Dear Leilani,

Take the mobile charges with $m=100\,m_e$, not $1000\,m_e$, and spend your two production runs at $R=5$ and 6 bohr. That should settle where the extra attraction beyond $-C_6/R^6$ comes from: dipole coupling carried past second order, or the dipole–quadrupole coupling as well.

The curves are for our pair of harmonic model atoms, which represent no real element. Each has polarizability $\alpha=10$ bohr³ and frequency $\omega=0.5$ hartree. The dashed curve is the exact zero-point shift for dipole coupling; the coloured ones add the leading $R^{-8}$ energy term.

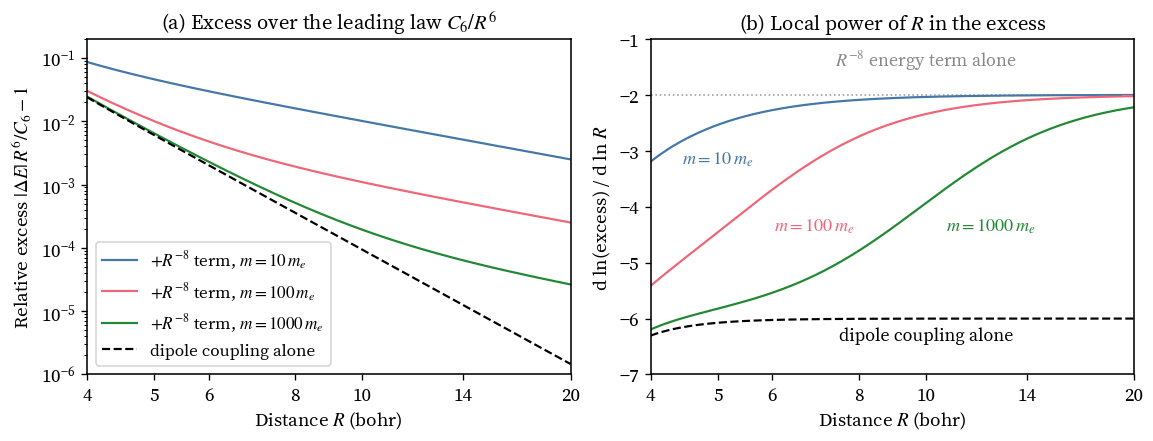

Start in panel (b) and lay a ruler across at $-4$. The dipole part of the excess falls nearly as $R^{-6}$ and the added part as $R^{-2}$, so a local power of $-4$ means that they contribute equally. You can check this in (a): at the distance where a coloured curve crosses your ruler, it lies a factor of two above the dashed one.

Now compare where the red and green curves cross the ruler. The added part is proportional to $1/m$, while the dipole part doesn't depend on $m$ at fixed $\alpha$ and $\omega$. Equal shares therefore occur at $R^4\propto m$, and ten times the mass moves the crossing out by $10^{1/4}\approx1.78$. That sounds harmless, but the excess energy at the crossing scales as $R^{-12}$, hence as $m^{-3}$. The heavier system would make you look for the same change of power in a signal a thousand times smaller.

Staying close in with the heavy mass doesn't help either. Look at how little room there is between green and dashed in (b) at 5 to 6 bohr.

**The test.** From each pair energy $\Delta E$, form the excess

$$\epsilon(R)=\frac{|\Delta E|\,R^6}{C_6}-1 ,$$

then take the ratio $\epsilon(5)/\epsilon(6)$. A local power $-p$ gives about $(6/5)^p$:

- Dipole coupling alone: $1.2^6\approx3.0$.
- With the $R^{-8}$ term, $m=100\,m_e$: $1.2^4\approx2.1$.

Use the analytic $C_6=\tfrac34\alpha^2\omega=37.5$ hartree bohr⁶. If you fit $C_6$ to the same two energies, the fit can absorb part of the excess you want to measure.

**The tolerance.** Converge each interaction energy to $2\times10^{-7}$ hartree. The harder point is 6 bohr, where the leading energy is $37.5/6^6\approx8.0\times10^{-4}$ hartree. The red curve in (a) puts the excess there at about 0.005 of that, or $4\times10^{-6}$ hartree. Your tolerance is then 5% of the signal, and the error at 5 bohr is relatively much smaller. A ratio of 2.1 can't be mistaken for 3.0 at that level.

**One control run.** Repeat the 5 bohr point with $m=1000\,m_e$, keeping $\alpha$ and $\omega$ fixed. Since $\alpha=q^2/(m\omega^2)$, the charge $q$ must grow by $\sqrt{10}$. If dipole coupling is the whole story, $\epsilon$ won't move. If the $R^{-8}$ term is present, $\epsilon$ should drop from the red curve to the green one in (a), by roughly a third. The heavy mass is useful here after all, as a way to switch the added term nearly off.

The curves stop at $R^{-8}$, so don't expect agreement to the last digit if your coupling includes higher multipoles. For the decision, you need a ratio near 2 rather than 3, and an excess that responds to the mass. If only one of the two happens, send me the energies before you run anything else.

Best wishes,
Tomasz